\section*{Derivative coupling and monodromy at an exceptional point}

An exceptional point (EP) of a $2\times2$ matrix is a point of parameter space at which the two eigenvalues coincide and a single independent eigenvector remains. For a complex symmetric matrix we express both eigenvectors through one complex mixing angle $\lambda$. The gradient of $\lambda$ is the derivative coupling, and the imaginary part of $\lambda$ fixes the length of the eigenvectors. The change of $\lambda$ round a closed loop fixes the monodromy, the linear map that relates the continued eigenvectors to the initial ones.

\subsection*{1. Premises and conventions}

\textbf{P1 (two modes).} Two complex amplitudes $\psi=(\psi_1,\psi_2)^T$, referred to a fixed basis, evolve along a coordinate $z$ according to
\begin{equation}
i\frac{d\psi}{dz}=H\psi,\qquad
H=h_0\mathbf 1+a\sigma_z+b\sigma_x=
\begin{pmatrix}h_0+a&b\\ b&h_0-a\end{pmatrix}.
\label{eq:H}
\end{equation}
The numbers $h_0$, $a$ and $b$ are complex, so $H^T=H$ but in general $H^\dagger\neq H$.

\textbf{P2 (parameters).} The elements of $H$ are smooth functions of two real parameters $\mathbf R=(R_1,R_2)$, and $\nabla$ is the gradient with respect to them. Paths in the parameter plane are piecewise smooth and avoid the points where the eigenvalues coincide. Loops are run counterclockwise unless stated otherwise.

\textbf{P3 (normalisation).} Vectors are paired by the c-product $u^Tu'$, which contains no complex conjugation, and eigenvectors are c-normalised, $u^Tu=1$. This pairing suits P1 because transposing $Hu=Eu$ gives $u^TH=Eu^T$, so that $u^T$ is the left eigenvector belonging to $u$. The ordinary length is written $\|u\|=(u^\dagger u)^{1/2}$.

\textbf{P4 (simple zeros).} Define
\begin{equation}
w=a+ib,\qquad v=a-ib .
\label{eq:wv}
\end{equation}
At each EP considered, one of these two functions has a simple zero: it vanishes, and the Jacobian determinant of its real and imaginary parts with respect to $\mathbf R$ does not.

\subsection*{2. The complex mixing angle}

The Pauli matrices anticommute and square to $\mathbf 1$, so $(H-h_0\mathbf 1)^2=(a^2+b^2)\mathbf 1$. Since $H-h_0\mathbf 1$ is also traceless, the eigenvalues are
\begin{equation}
E_\pm=h_0\pm s,\qquad s^2=a^2+b^2=wv .
\label{eq:E}
\end{equation}
Where $wv\neq0$ we define
\begin{equation}
\lambda=\frac{1}{4i}\ln\frac{w}{v}=\frac{1}{4i}\ln\frac{a+ib}{a-ib},
\label{eq:lambda}
\end{equation}
choosing a branch of the logarithm at the start of a path and continuing it continuously. Then $e^{4i\lambda}=w/v$, which is the same as $we^{-2i\lambda}=ve^{2i\lambda}$. The product of these two equal numbers is $wv$, so each is a square root of $wv$, and we fix the sign of $s$ by
\begin{equation}
s=we^{-2i\lambda}=ve^{2i\lambda}.
\label{eq:s}
\end{equation}
Inserting $w=se^{2i\lambda}$ and $v=se^{-2i\lambda}$ into $a=(w+v)/2$ and $b=(w-v)/2i$ gives
\begin{equation}
a=s\cos2\lambda,\qquad b=s\sin2\lambda .
\label{eq:ab}
\end{equation}
Now consider the vectors
\begin{equation}
u_+=\begin{pmatrix}\cos\lambda\\ \sin\lambda\end{pmatrix},\qquad
u_-=\begin{pmatrix}-\sin\lambda\\ \cos\lambda\end{pmatrix}.
\label{eq:u}
\end{equation}
The addition theorems hold for complex angles, and therefore
\begin{equation}
(H-h_0\mathbf 1)u_+=s\begin{pmatrix}\cos2\lambda\cos\lambda+\sin2\lambda\sin\lambda\\ \sin2\lambda\cos\lambda-\cos2\lambda\sin\lambda\end{pmatrix}=s\,u_+ .
\end{equation}
In the same way $(H-h_0\mathbf 1)u_-=-s\,u_-$. From $\cos^2\lambda+\sin^2\lambda=1$ we have $u_\pm^Tu_\pm=1$, and direct multiplication gives $u_-^Tu_+=0$.

The eigenvector of a simple eigenvalue is fixed up to a factor, and c-normalisation restricts that factor to $\pm1$. A sign cannot change continuously. Hence \eqref{eq:u}, with $\lambda$ continued along a path, is the unique continuous c-normalised continuation of the initial pair.

\subsection*{3. Two kinds of degeneracy}

By \eqref{eq:E} the eigenvalues coincide where $wv=0$. If both factors vanish, then $a=b=0$, the matrix is $h_0\mathbf 1$, and two independent eigenvectors survive. For real $a$ and $b$ we have $v=w^*$, so every degeneracy is of this kind. When real $a$ and $b$ serve as the coordinates, the eigenvalues $h_0\pm\sqrt{a^2+b^2}$ form a conical intersection.

For complex $a$ and $b$, the function $w$ can vanish while $v$ takes a value $v_0\neq0$. Then $a=v_0/2$ and $b=iv_0/2$, so that
\begin{equation}
H-h_0\mathbf 1=\frac{v_0}{2}\begin{pmatrix}1&i\\ i&-1\end{pmatrix}.
\label{eq:nil}
\end{equation}
This matrix has rank one and its square is zero. Its null space is spanned by
\begin{equation}
\chi=\begin{pmatrix}1\\ i\end{pmatrix},\qquad \chi^T\chi=0 .
\end{equation}
The point is therefore an EP, and its single eigenvector cannot be c-normalised. A zero of $v$ with $w\neq0$ is likewise an EP, with eigenvector $\chi^*$. By P4 and the inverse function theorem, each such zero is an isolated point of the parameter plane.

\subsection*{4. The derivative coupling}

The derivative coupling is defined as $\mathbf d=u_-^T\nabla u_+$. Differentiating \eqref{eq:u} gives
\begin{equation}
\nabla u_+=(\nabla\lambda)\,u_-,\qquad \nabla u_-=-(\nabla\lambda)\,u_+ .
\label{eq:du}
\end{equation}
Taking c-products shows that the diagonal couplings $u_\pm^T\nabla u_\pm$ vanish, that $u_+^T\nabla u_-=-\mathbf d$, and that $\mathbf d=\nabla\lambda$. With \eqref{eq:lambda},
\begin{equation}
\mathbf d=\frac{1}{4i}\left(\frac{\nabla w}{w}-\frac{\nabla v}{v}\right)
=\frac{a\nabla b-b\nabla a}{2(a^2+b^2)} .
\label{eq:d}
\end{equation}
The second form follows from $v\nabla w-w\nabla v=2i(a\nabla b-b\nabla a)$. The branches of $\lambda$ differ by constant multiples of $\pi/2$, so $\mathbf d$ is single valued even where $\lambda$ is not.

To relate $\mathbf d$ to the eigenvalue gap, differentiate $Hu_+=E_+u_+$ and multiply from the left by $u_-^T$. Using $u_-^TH=E_-u_-^T$ and $u_-^Tu_+=0$, we find
\begin{equation}
\mathbf d=\frac{u_-^T(\nabla H)\,u_+}{E_+-E_-}.
\label{eq:gap}
\end{equation}
Because $u_-^T\sigma_zu_+=-\sin2\lambda$ and $u_-^T\sigma_xu_+=\cos2\lambda$, the numerator equals $(a\nabla b-b\nabla a)/s$. Division by $E_+-E_-=2s$ reproduces \eqref{eq:d}.

The coupling enters the dynamics when the parameters vary along $z$. Write $\psi=c_+u_++c_-u_-$, insert this into \eqref{eq:H}, use \eqref{eq:du}, and project with $u_\pm^T$:
\begin{equation}
\frac{dc_\pm}{dz}=-iE_\pm c_\pm\pm\left(\mathbf d\cdot\frac{d\mathbf R}{dz}\right)c_\mp .
\label{eq:amp}
\end{equation}
Thus $\mathbf d\cdot d\mathbf R/dz$ is the non-adiabatic term that transfers amplitude between the two local eigenmodes.

\subsection*{5. Behaviour near an exceptional point}

Take an EP with $w=0$ and $v=v_0\neq0$. By P4, $X=\mathrm{Re}\,w$ and $Y=\mathrm{Im}\,w$ are valid local coordinates, and in this section gradients and distances refer to them. In polar form $w=re^{i\varphi}$, with unit vectors $\mathbf e_r$ and $\mathbf e_\varphi$. Equation \eqref{eq:lambda} becomes
\begin{equation}
\lambda=\frac{\varphi}{4}-\frac{i}{4}\ln\frac{r}{v}.
\end{equation}
Applying $\nabla=\mathbf e_r\,\partial_r+\mathbf e_\varphi\,r^{-1}\partial_\varphi$ gives
\begin{equation}
\mathbf d=\frac{\mathbf e_\varphi-i\,\mathbf e_r}{4r}+\frac{i}{4}\frac{\nabla v}{v}.
\label{eq:local}
\end{equation}
The last term is bounded near the EP, since $v$ is smooth and $v_0\neq0$. The coupling therefore has two singular parts: a real angular part $1/(4r)$ and an imaginary radial part $-i/(4r)$. For a unit vector $\mathbf n=\mathbf e_r\cos\theta+\mathbf e_\varphi\sin\theta$,
\begin{equation}
\mathbf n\cdot\mathbf d=-\frac{i\,e^{i\theta}}{4r}+O(1),\qquad
|\mathbf n\cdot\mathbf d|=\frac{1}{4r}+O(1).
\label{eq:dir}
\end{equation}
The leading modulus is $1/(4r)$ for every direction of motion, including motion straight towards the EP. The Hermitian length $(\mathbf d^*\cdot\mathbf d)^{1/2}$, which counts both components, is $\sqrt2/(4r)+O(1)$. At a zero of $v$ the same steps apply with the roles of $w$ and $v$ exchanged, which reverses the signs of $\lambda$ and $\mathbf d$.

To find the lengths of the eigenvectors, write the sines and cosines in \eqref{eq:u} as exponentials:
\begin{equation}
u_+=\tfrac12\left(e^{-i\lambda}\chi+e^{i\lambda}\chi^*\right),\qquad
u_-=-\tfrac{i}{2}\left(e^{-i\lambda}\chi-e^{i\lambda}\chi^*\right).
\label{eq:circ}
\end{equation}
The vectors $\chi$ and $\chi^*$ are orthogonal in the ordinary product, and each has squared length 2. Also $|e^{i\lambda}|=e^{-\mathrm{Im}\,\lambda}=|w/v|^{1/4}$. It follows that
\begin{equation}
\|u_\pm\|^2=\cosh(2\,\mathrm{Im}\,\lambda)=\frac{|w|+|v|}{2\sqrt{|w||v|}} .
\label{eq:norm}
\end{equation}
With $|w|=r$ and $|v|=|v_0|+O(r)$, equations \eqref{eq:norm} and \eqref{eq:E} give
\begin{equation}
\|u_\pm\|=\left(\frac{|v_0|}{4r}\right)^{1/4}[1+O(r)],\qquad
|E_+-E_-|=2\sqrt{|v_0|\,r}\;[1+O(r)].
\label{eq:asym}
\end{equation}
The c-normalised vectors diverge as $r^{-1/4}$. In \eqref{eq:circ} the coefficient of $\chi$ grows as $r^{-1/4}$ while that of $\chi^*$ falls as $r^{1/4}$, so both vectors turn towards the single eigenvector $\chi$ of the EP. In \eqref{eq:gap} the gap closes as $r^{1/2}$ and the numerator $2s\,\mathbf d$ grows as $r^{-1/2}$, so each supplies half of the power in the $1/r$ law.

\subsection*{6. Monodromy}

Let $C$ be a closed loop. The functions $w$ and $v$ return to their initial values, and so do their moduli. Their arguments change by $2\pi n_w$ and $2\pi n_v$, which defines the integer winding numbers $n_w$ and $n_v$. Integrating the first form of \eqref{eq:d} gives
\begin{equation}
\Delta\lambda=\oint_C\mathbf d\cdot d\mathbf R
=\frac{2\pi i\,n_w-2\pi i\,n_v}{4i}=\frac{\pi}{2}\,(n_w-n_v).
\label{eq:loop}
\end{equation}
The result is real because $\mathrm{Im}\,\lambda=-\tfrac14\ln|w/v|$ is single valued. A winding number cannot change under a continuous deformation that avoids the zeros, so $\Delta\lambda$ is unchanged by such a deformation of $C$.

By \eqref{eq:s}, the loop multiplies $s$ by $e^{-2i\Delta\lambda}$. For the eigenvectors, form the matrix $U(\lambda)=(u_+,u_-)$ with $u_\pm$ as columns. It is a rotation matrix of complex angle, and the addition theorems give $U(\lambda+\Delta\lambda)=U(\lambda)U(\Delta\lambda)$. The effect of the loop is therefore
\begin{equation}
s\to(-1)^{n_w-n_v}s,\qquad U\to UM,\qquad
M=\begin{pmatrix}\cos\Delta\lambda&-\sin\Delta\lambda\\ \sin\Delta\lambda&\cos\Delta\lambda\end{pmatrix}.
\label{eq:M}
\end{equation}
The monodromy matrix $M$ acts on the basis of eigenvectors, while the amplitudes of a propagating field in that basis obey \eqref{eq:amp}.

\textbf{One EP.} On a small counterclockwise circle in the coordinates of Section 5, $\varphi$ grows by $2\pi$ and $v$ stays close to $v_0$. Hence $n_w=1$, $n_v=0$, and
\begin{equation}
\Delta\lambda=\frac{\pi}{2},\qquad E_+\leftrightarrow E_-,\qquad
M=\begin{pmatrix}0&-1\\ 1&0\end{pmatrix}.
\label{eq:one}
\end{equation}
One loop swaps the two states and changes the sign of one of them. Repeating the loop produces the sequence
\begin{equation}
(u_+,u_-)\to(u_-,-u_+)\to(-u_+,-u_-)\to(-u_-,u_+)\to(u_+,u_-).
\end{equation}
The eigenvalues return after two loops and the eigenvectors after four, in agreement with $M^2=-\mathbf 1$ and $M^4=\mathbf 1$. Reversing the direction of the loop replaces $M$ by $M^{-1}$. Choosing $-u_-$ in place of $u_-$ as the second basis vector does the same, since $\sigma_zM\sigma_z=M^{-1}$. Either change moves the minus sign to the other state and leaves the swap and the relation $M^2=-\mathbf 1$ intact.

\subsection*{7. The pair of exceptional points in two lossy waveguides}

We now specify a model of two coupled single-mode waveguides, with $z$ the distance along them. Guide $j$ alone has the amplitude $\psi_j\propto e^{-i\beta_jz-\alpha_jz}$, where $\beta_j$ is its propagation constant and $\alpha_j>0$ its amplitude attenuation constant. The coupling $\kappa$ is taken to be real, the same in both directions, and adjustable through zero to either sign. Then
\begin{equation}
H=\begin{pmatrix}\beta_1-i\alpha_1&\kappa\\ \kappa&\beta_2-i\alpha_2\end{pmatrix},\qquad
a=\delta-i\gamma,\qquad b=\kappa,
\label{eq:guide}
\end{equation}
with $\delta=(\beta_1-\beta_2)/2$ and $\gamma=(\alpha_1-\alpha_2)/2$. The remaining element is $h_0=\bar\beta-i\bar\alpha$, where the bars denote the means over the two guides.

Hold $\gamma>0$ fixed and take $\mathbf R=(\delta,\kappa)$. From \eqref{eq:wv},
\begin{equation}
w=\delta+i(\kappa-\gamma)=r_1e^{i\varphi_1},\qquad
v=\delta-i(\kappa+\gamma)=r_2e^{-i\varphi_2}.
\label{eq:bipolar}
\end{equation}
Here $(r_1,\varphi_1)$ are polar coordinates about the point $(0,\gamma)$ and $(r_2,\varphi_2)$ are polar coordinates about $(0,-\gamma)$, with both angles measured counterclockwise from the $\delta$ direction. These two points are the EPs. The Jacobian determinants of $w$ and $v$ are $+1$ and $-1$, so P4 holds. At the upper EP, $|v_0|=2\gamma$, and the coordinates of Section 5 are $X=\delta$ and $Y=\kappa-\gamma$.

Inserting \eqref{eq:bipolar} into \eqref{eq:lambda} and \eqref{eq:s} gives
\begin{equation}
\lambda=\frac{\varphi_1+\varphi_2}{4}-\frac{i}{4}\ln\frac{r_1}{r_2},\qquad
s=\sqrt{r_1r_2}\;e^{i(\varphi_1-\varphi_2)/2}.
\label{eq:pairlam}
\end{equation}
The gradient of this angle, or equivalently the second form of \eqref{eq:d}, is
\begin{equation}
\mathbf d=\frac{\mathbf e_{\varphi_1}-i\,\mathbf e_{r_1}}{4r_1}+\frac{\mathbf e_{\varphi_2}+i\,\mathbf e_{r_2}}{4r_2}
=\frac{-\kappa\,\mathbf e_\delta+(\delta-i\gamma)\,\mathbf e_\kappa}{2\left[(\delta-i\gamma)^2+\kappa^2\right]} .
\label{eq:paird}
\end{equation}
The angular parts of the two EPs circulate in the same sense, and their radial parts have opposite signs. A loop round the upper EP has $(n_w,n_v)=(1,0)$, and a loop round the lower one has $(n_w,n_v)=(0,-1)$. By \eqref{eq:loop} each gives $\pi/2$. A loop round both has $(n_w,n_v)=(1,-1)$, so
\begin{equation}
\Delta\lambda=\pi,\qquad s\to s,\qquad M=-\mathbf 1 .
\label{eq:both}
\end{equation}
Each state returns to itself with its sign changed.

As $\gamma\to0$ the two EPs merge at the origin, and $s^2\to\delta^2+\kappa^2$ describes a conical intersection. In \eqref{eq:paird} the radial parts cancel and the angular parts add, leaving the real coupling $\mathbf d=\mathbf e_\varphi/(2r)$ in polar coordinates about the origin. Its loop integral is $\pi$. A loss difference thus splits the conical intersection into two EPs that carry $\pi/2$ each, and a loop round the pair restores the value $\pi$ of the cone.

The value $\pi$ depends on the opposite windings of $w$ and $v$. Suppose instead that $\kappa\neq0$ is held fixed and $\mathbf R=(\delta,\gamma)$, with $\gamma$ of either sign. There are again two EPs, at $\delta=0$ and $\gamma=\pm\kappa$, but $w=a+i\kappa$ and $v=a-i\kappa$ are now both translates of $a=\delta-i\gamma$. A loop round this pair has $n_w=n_v=-1$, and so $\Delta\lambda=0$ and $M=\mathbf 1$.

Equations \eqref{eq:d}, \eqref{eq:loop} and \eqref{eq:M} hold under P1--P3. The local laws \eqref{eq:local} and \eqref{eq:asym} and the single-EP result \eqref{eq:one} use P4 in addition. The pair result \eqref{eq:both} holds for a loop with $n_w-n_v=2$, such as one that encloses both EPs of the model \eqref{eq:guide} in the $(\delta,\kappa)$ plane.

\subsection*{8. Numerical illustration}

For the model waveguides we assume the attenuation constants $\alpha_1=5\,\mathrm{cm}^{-1}$ and $\alpha_2=1\,\mathrm{cm}^{-1}$. Then $\bar\alpha=3.0\,\mathrm{cm}^{-1}$ and $\gamma=2.0\,\mathrm{cm}^{-1}$, and the EPs lie at $\delta=0$, $\kappa=\pm2.0\,\mathrm{cm}^{-1}$.

\textbf{Approach to the upper EP.} On the line $\kappa=\gamma$, $\delta=r>0$, the radial direction is $\mathbf e_\delta$ and the angular direction is $\mathbf e_\kappa$. The distances are $r_1=r$ and $r_2=\sqrt{r^2+4\gamma^2}$, and \eqref{eq:paird} reduces to
\begin{equation}
d_\delta=-\frac{\gamma}{2r(r-2i\gamma)},\qquad
d_\kappa=\frac{r-i\gamma}{2r(r-2i\gamma)} .
\end{equation}
The table lists the singular parts of these components, the gap $2\sqrt{r_1r_2}$ and the length from \eqref{eq:norm}, together with the leading terms from \eqref{eq:local} and \eqref{eq:asym}.

\begin{center}
\begin{tabular}{lccc}
\hline
$r$ (cm$^{-1}$) & 1 & 0.1 & 0.01 \\
\hline
$|E_+-E_-|$ (cm$^{-1}$) & 4.06 & 1.27 & 0.400 \\
$-\mathrm{Im}\,d_\delta$ (cm) & 0.2353 & 2.498 & 25.00 \\
$\mathrm{Re}\,d_\kappa$ (cm) & 0.2647 & 2.502 & 25.00 \\
$1/(4r)$ (cm) & 0.2500 & 2.500 & 25.00 \\
$\|u_\pm\|$ & 1.123 & 1.801 & 3.166 \\
$(\gamma/2r)^{1/4}$ & 1.000 & 1.778 & 3.162 \\
\hline
\end{tabular}
\end{center}

As $r$ decreases, both singular parts approach $1/(4r)$ in modulus and the length approaches the $r^{-1/4}$ law. The remaining parts, $\mathrm{Im}\,d_\kappa=-\mathrm{Re}\,d_\delta=\gamma/[2(r^2+4\gamma^2)]$, stay bounded and tend to $1/(8\gamma)=0.0625$ cm.

The derivative coupling on the line $\kappa=\gamma$ is plotted part by part against $r$, with $\gamma=2.0\,\mathrm{cm}^{-1}$ held fixed. Close to the EP the two singular parts merge on the line $1/(4r)$, while the bounded parts level off. Once $r$ exceeds the separation $2\gamma$ of the two EPs, $\mathrm{Re}\,d_\kappa$ crosses over to the law $1/(2r)$ of the conical intersection and the other parts fall off faster, so from far away the pair acts as a single cone.

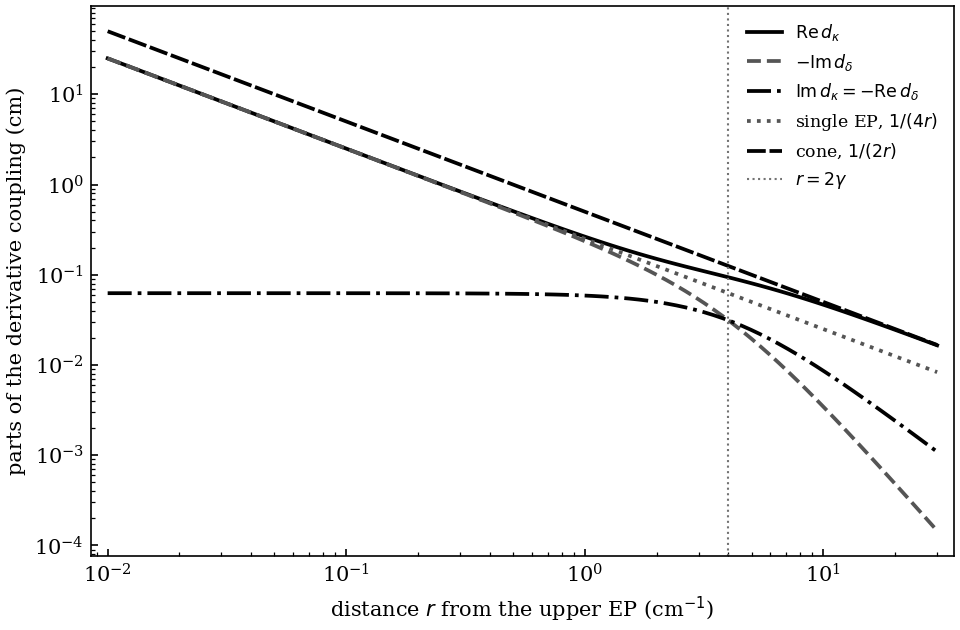

\textbf{Loop integrals.} Numerical integration of the second form of \eqref{eq:d} round five circles gives the last column of the next table. The first four circles lie in the $(\delta,\kappa)$ plane. The fifth lies in the $(\delta,\gamma)$ plane at $\kappa=1\,\mathrm{cm}^{-1}$ and unchanged $\bar\alpha$; its radius is smaller than $\bar\alpha$, so both guides remain lossy along it.

\begin{center}
\begin{tabular}{lcccc}
\hline
EPs enclosed & Centre & Radius (cm$^{-1}$) & $(n_w,n_v)$ & $\Delta\lambda/\pi$ \\
\hline
none & $(0,0)$ & 1 & $(0,0)$ & 0 \\
upper & $(0,\gamma)$ & 1 & $(1,0)$ & 0.5000 \\
lower & $(0,-\gamma)$ & 1 & $(0,-1)$ & 0.5000 \\
both & $(0,0)$ & 4 & $(1,-1)$ & 1.0000 \\
both, $(\delta,\gamma)$ plane & $(0,0)$ & 2 & $(-1,-1)$ & 0 \\
\hline
\end{tabular}
\end{center}

Each value agrees with $(n_w-n_v)/2$, as \eqref{eq:loop} requires.

\textbf{The swap.} Start the circle round the upper EP at its top, where $\delta=0$, $\kappa=3.0\,\mathrm{cm}^{-1}$ and $\varphi_1=\varphi_2=\pi/2$. Equation \eqref{eq:pairlam} gives $\lambda=\pi/4+0.402\,i$ and $s=2.24\,\mathrm{cm}^{-1}$. The two modes have the propagation constants $\bar\beta\pm s$ and the common attenuation constant $\bar\alpha$, and their vectors are
\begin{equation}
u_+=\begin{pmatrix}0.765-0.292\,i\\ 0.765+0.292\,i\end{pmatrix},\qquad
u_-=\begin{pmatrix}-0.765-0.292\,i\\ 0.765-0.292\,i\end{pmatrix}.
\end{equation}
Adding the numerically integrated $\Delta\lambda$ to $\lambda$ and evaluating \eqref{eq:u} again gives
\begin{equation}
u_+\to\begin{pmatrix}-0.765-0.292\,i\\ 0.765-0.292\,i\end{pmatrix}=u_- .
\end{equation}
After one loop, the mode that began with propagation constant $\bar\beta+2.24\,\mathrm{cm}^{-1}$ has been continued into the mode with $\bar\beta-2.24\,\mathrm{cm}^{-1}$.